\section*{Composite pairing gap in the two-channel Kondo lattice}

\subsection*{Statement}

On a square lattice with unit lattice constant, let each local spin $\mathbf S_j$ couple to one conduction band through an $s$ orbital and a $d_{x^2-y^2}$ orbital, with form factors
\begin{equation}
\Phi_1(\mathbf k)=1,\qquad \Phi_2(\mathbf k)=\cos k_x-\cos k_y .
\end{equation}
Let the mean-field state have real amplitudes $V_1$ (normal hybridisation, channel 1) and $\Delta_2$ (anomalous hybridisation, channel 2), and an $f$ level $\lambda\tau_3$ in Nambu space. The conduction electrons then have the anomalous self-energy, the coefficient of $\tau_1$,
\begin{equation}
\Sigma_{\rm an}(\mathbf k,\omega)=\frac{2\lambda V_1\Delta_2\,\Phi_1(\mathbf k)\Phi_2(\mathbf k)}{\omega^2-\lambda^2}. \label{main}
\end{equation}
It is a spin singlet of $d_{x^2-y^2}$ symmetry. The product $V_1\Delta_2$ measures a gauge-invariant composite order, a triplet pair bound to a local spin operator:
\begin{equation}
\langle P\rangle=-\frac{16\,V_1\Delta_2}{3J_1J_2},\qquad
P=\mathbf S_j\cdot\left(\psi_{1j}^{T}\,i\sigma_2\boldsymbol\sigma\,\psi_{2j}\right). \label{comp}
\end{equation}
The self-energy is this order multiplied by a factor containing $\lambda$. At $\lambda=0$ and $\omega\neq0$ it vanishes, while $\langle P\rangle$ at given $V_1\Delta_2\neq0$ does not.

\subsection*{Premises}

The Hamiltonian is
\begin{equation}
H=\sum_{\mathbf k\sigma}\epsilon_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+\sum_{j}\sum_{m=1,2}J_m\,\mathbf S_j\cdot\tfrac12\psi^\dagger_{mj}\boldsymbol\sigma\psi_{mj},\qquad
\psi_{mj}=\frac1{\sqrt{N_s}}\sum_{\mathbf k}\Phi_m(\mathbf k)e^{i\mathbf k\cdot\mathbf R_j}c_{\mathbf k},
\end{equation}
with $J_m>0$ and $N_s$ sites. The energy $\epsilon_{\mathbf k}$ includes the chemical potential and has the symmetry of the square lattice. The spin is $\mathbf S_j=\frac12f_j^\dagger\boldsymbol\sigma f_j$ with $n_f=1$, imposed on average by the multiplier $\lambda$. The state is a thermal Gaussian state (Hartree--Fock--Bogoliubov), invariant under translations and spin rotations.

\subsection*{Proof}

\paragraph{1. Mean-field Hamiltonian.} Write $\varepsilon=i\sigma_2$, so $\varepsilon_{\uparrow\downarrow}=1$. Spin-rotation invariance restricts the local contractions to
\begin{equation}
\langle f^\dagger_\alpha\psi_{m\beta}\rangle=v_m\delta_{\alpha\beta},\qquad
\langle f_\alpha\psi_{m\beta}\rangle=w_m\varepsilon_{\alpha\beta}.
\end{equation}
Hence $\langle f_\beta\psi^\dagger_{m\gamma}\rangle=-v_m^*\delta_{\beta\gamma}$ and $\langle f^\dagger_\alpha\psi^\dagger_{m\gamma}\rangle=-w_m^*\varepsilon_{\alpha\gamma}$. Since $\langle\mathbf S\rangle=0$, Wick's theorem gives, with repeated indices summed,
\begin{align}
\langle\mathbf S\cdot\tfrac12\psi_m^\dagger\boldsymbol\sigma\psi_m\rangle
&=\tfrac14\,\boldsymbol\sigma_{\alpha\beta}\cdot\boldsymbol\sigma_{\gamma\delta}
\left(\langle f^\dagger_\alpha\psi_{m\delta}\rangle\langle f_\beta\psi^\dagger_{m\gamma}\rangle
-\langle f^\dagger_\alpha\psi^\dagger_{m\gamma}\rangle\langle f_\beta\psi_{m\delta}\rangle\right)\nonumber\\
&=-\tfrac32\left(|v_m|^2+|w_m|^2\right).
\end{align}
The first term uses $\mathrm{tr}\,\boldsymbol\sigma\cdot\boldsymbol\sigma=6$; the second also uses $\varepsilon\boldsymbol\sigma\varepsilon^T=-\boldsymbol\sigma^T$.

The coefficients of the quadratic Hamiltonian are the derivatives of the energy with respect to the contractions. With $v_m=\frac12\sum_\sigma\langle f^\dagger_\sigma\psi_{m\sigma}\rangle$ and $w_m=\frac12\langle f_\uparrow\psi_{m\downarrow}-f_\downarrow\psi_{m\uparrow}\rangle$, each site contributes
\begin{equation}
\sum_m\Big[V_m\sum_\sigma f^\dagger_\sigma\psi_{m\sigma}
+\Delta_m\big(f^\dagger_\uparrow\psi^\dagger_{m\downarrow}-f^\dagger_\downarrow\psi^\dagger_{m\uparrow}\big)+{\rm h.c.}\Big],
\quad V_m=-\tfrac34J_mv_m^*,\quad \Delta_m=\tfrac34J_mw_m. \label{fields}
\end{equation}
The sign of $\Delta_m$ follows from $(f^\dagger_\uparrow\psi^\dagger_{m\downarrow}-f^\dagger_\downarrow\psi^\dagger_{m\uparrow})^\dagger=-(f_\uparrow\psi_{m\downarrow}-f_\downarrow\psi_{m\uparrow})$.

The choice $V_2=\Delta_1=0$ is self-consistent. Combine a rotation by $\pi/2$ with multiplication of $c$ and $f$ by $i$. The $V_1$ term is unchanged. The $\Delta_2$ term acquires $-1$ from the phases and $-1$ from $\Phi_2$, so it is unchanged too. Under this symmetry $v_2$, $w_1$ and $\langle f_\uparrow f_\downarrow\rangle$ change sign, and therefore vanish. The last of these shows that the pair components of the constraint $n_f=1$ hold on average without a further multiplier.

\paragraph{2. Nambu form.} Let $\tilde c_{\mathbf k}=(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})^T$, and define $\tilde f_{\mathbf k}$ likewise. Because $\Phi_m$ is real and even, the Hamiltonian matrix in the basis $(\tilde c_{\mathbf k},\tilde f_{\mathbf k})$ is
\begin{equation}
\mathcal H_{\mathbf k}=\begin{pmatrix}\epsilon_{\mathbf k}\tau_3&\mathcal V_{\mathbf k}\\ \mathcal V_{\mathbf k}&\lambda\tau_3\end{pmatrix},\qquad
\mathcal V_{\mathbf k}=A\tau_3+B\tau_1,\quad A=V_1\Phi_1,\quad B=\Delta_2\Phi_2 .
\end{equation}

\paragraph{3. Self-energy.} The $f$ row of $(\omega-\mathcal H_{\mathbf k})G=1$ gives $G_{fc}=(\omega-\lambda\tau_3)^{-1}\mathcal V_{\mathbf k}G_{cc}$. Inserting this in the $c$ row yields $G_{cc}^{-1}=\omega-\epsilon_{\mathbf k}\tau_3-\Sigma$, where
\begin{equation}
\Sigma=\mathcal V_{\mathbf k}(\omega-\lambda\tau_3)^{-1}\mathcal V_{\mathbf k}
=\frac{\omega\mathcal V_{\mathbf k}^2+\lambda\mathcal V_{\mathbf k}\tau_3\mathcal V_{\mathbf k}}{\omega^2-\lambda^2}.
\end{equation}
Since $\tau_1$ and $\tau_3$ anticommute and square to one,
\begin{equation}
\mathcal V_{\mathbf k}^2=A^2+B^2,\qquad
\mathcal V_{\mathbf k}\tau_3\mathcal V_{\mathbf k}=(A^2-B^2)\tau_3+2AB\,\tau_1 .
\end{equation}
Therefore
\begin{equation}
\Sigma=\frac{\omega(A^2+B^2)+\lambda(A^2-B^2)\tau_3+2\lambda AB\,\tau_1}{\omega^2-\lambda^2}, \label{sig}
\end{equation}
whose $\tau_1$ coefficient is \eqref{main}. It is even in $\mathbf k$ and in $\omega$, as befits a singlet, and $\Phi_1\Phi_2$ changes sign under a rotation by $\pi/2$.

\paragraph{4. Gauge invariance.} The spin is unchanged by $\tilde f_j\to g\tilde f_j$ with $g\in SU(2)$: the generators are combinations of $n_f-1$, $f^\dagger_\uparrow f^\dagger_\downarrow$ and its conjugate, which are spin singlets and commute with $\mathbf S_j$. As $P$ contains $f$ through $\mathbf S_j$ alone, it is gauge invariant. For uniform $g$, the block coupling $\tilde f^\dagger$ to $\tilde c$ becomes $g\mathcal V_{\mathbf k}$ and the level becomes $g\lambda\tau_3g^\dagger$. The factors of $g$ cancel in $\Sigma$:
\begin{equation}
(g\mathcal V_{\mathbf k})^\dagger(\omega-g\lambda\tau_3g^\dagger)^{-1}g\mathcal V_{\mathbf k}
=\mathcal V_{\mathbf k}(\omega-\lambda\tau_3)^{-1}\mathcal V_{\mathbf k}.
\end{equation}

\paragraph{5. Composite order.} Writing out the components of $P$ gives
\begin{equation}
P=S^+\psi_{1\uparrow}\psi_{2\uparrow}-S^-\psi_{1\downarrow}\psi_{2\downarrow}
-S^z(\psi_{1\uparrow}\psi_{2\downarrow}+\psi_{1\downarrow}\psi_{2\uparrow}).
\end{equation}
The first two terms remove a triplet pair and flip the local spin. For the first, Wick's theorem gives
\begin{equation}
\langle f^\dagger_\uparrow f_\downarrow\psi_{1\uparrow}\psi_{2\uparrow}\rangle
=-\langle f^\dagger_\uparrow\psi_{1\uparrow}\rangle\langle f_\downarrow\psi_{2\uparrow}\rangle
+\langle f^\dagger_\uparrow\psi_{2\uparrow}\rangle\langle f_\downarrow\psi_{1\uparrow}\rangle
=v_1w_2-v_2w_1 .
\end{equation}
By spin-rotation invariance the three Cartesian parts of the scalar product $P$ are equal. The two flip terms together make up the $x$ and $y$ parts and contribute equally, so $\langle P\rangle=3(v_1w_2-v_2w_1)$. With $v_2=w_1=0$ and \eqref{fields}, this is \eqref{comp}. Eliminating $V_1\Delta_2$ from \eqref{main} gives
\begin{equation}
\Sigma_{\rm an}(\mathbf k,\omega)=-\frac{3J_1J_2}{8}\,
\frac{\lambda\,\Phi_1(\mathbf k)\Phi_2(\mathbf k)}{\omega^2-\lambda^2}\,\langle P\rangle .
\end{equation}

\paragraph{6. Excitation energies.} Since $\tau_2\mathcal H_{\mathbf k}\tau_2=-\mathcal H_{\mathbf k}$, the eigenvalues form pairs $\pm E_+$, $\pm E_-$. Half the trace of $\mathcal H_{\mathbf k}^2$ gives $E_+^2+E_-^2$, and the determinant gives $E_+^2E_-^2$. For $\lambda\neq0$,
\begin{equation}
\det\mathcal H_{\mathbf k}=\det(\lambda\tau_3)\,
\det\!\left(\epsilon_{\mathbf k}\tau_3-\lambda^{-1}\mathcal V_{\mathbf k}\tau_3\mathcal V_{\mathbf k}\right).
\end{equation}
Using $\det(p\tau_3+q\tau_1)=-(p^2+q^2)$, one obtains
\begin{equation}
E_\pm^2=\tfrac12\left[\Lambda\pm\sqrt{\Lambda^2-4\Gamma}\right],\quad
\begin{aligned}
\Lambda&=\epsilon_{\mathbf k}^2+\lambda^2+2(A^2+B^2),\\
\Gamma&=(\lambda\epsilon_{\mathbf k}-A^2+B^2)^2+(2AB)^2 .
\end{aligned}\label{spec}
\end{equation}
A zero-energy excitation requires $AB=0$ together with $\lambda\epsilon_{\mathbf k}=A^2-B^2$. Where the second condition holds and $AB\neq0$, the product of the energies is $E_+E_-=2|AB|=|\lambda\,\Sigma_{\rm an}(\mathbf k,0)|$, so
\begin{equation}
E_-=\frac{|\lambda|}{E_+}\,|\Sigma_{\rm an}(\mathbf k,0)| . \label{gap}
\end{equation}

\subsection*{Numerical illustration}

Take a two-dimensional model with the $s$ and $d_{x^2-y^2}$ form factors above and the assumed mean-field values $V_1=$ 60 meV, $\Delta_2=$ 20 meV and $\lambda=$ 10 meV. The self-consistency equations linking these values to $J_1$, $J_2$ and the filling are not solved here.

At $\mathbf k_A=(2\pi/3,\pi/3)$ the form factors are $\Phi_1=1$ and $\Phi_2=-1$. Equation \eqref{main} at $\omega=0$ gives
\[
\Sigma_{\rm an}(\mathbf k_A,0)=-\frac{2V_1\Delta_2\Phi_1\Phi_2}{\lambda},
\]
which is 240 meV. At the rotated momentum $\mathbf k_B=(-\pi/3,2\pi/3)$ it is −240 meV, and on the diagonals $|k_x|=|k_y|$ it is zero.

Assume further that the band energy at $\mathbf k_A$ satisfies $\epsilon_{\mathbf k_A}=(A^2-B^2)/\lambda$, which is 320 meV. Equation \eqref{spec} then gives $E_+=$ 332 meV and $E_-=$ 7.22 meV. The lower value is the excitation gap of the model at $\mathbf k_A$. It is smaller than $|\Sigma_{\rm an}(\mathbf k_A,0)|$ by the factor $|\lambda|/E_+=$ 0.0301 of equation \eqref{gap}.

The excitation gap $E_-$ and the anomalous self-energy $|\Sigma_{\rm an}(\mathbf k_A,0)|$ nearly agree at large $\lambda$ but move in opposite directions as $\lambda$ becomes small, where the self-energy grows and the gap closes. Both are plotted against $\lambda$ at $\mathbf k_A$ for fixed $V_1=$ 60 meV and $\Delta_2=$ 20 meV, with the band energy adjusted at each point to $\epsilon_{\mathbf k_A}=(A^2-B^2)/\lambda$. The gap is largest at an intermediate $\lambda$.

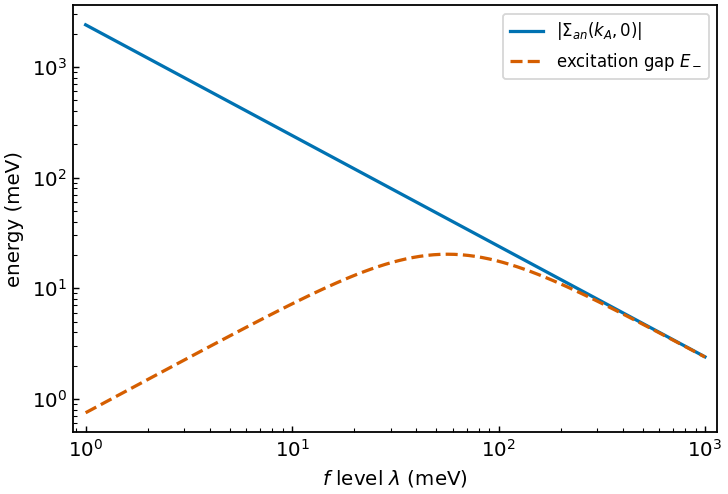

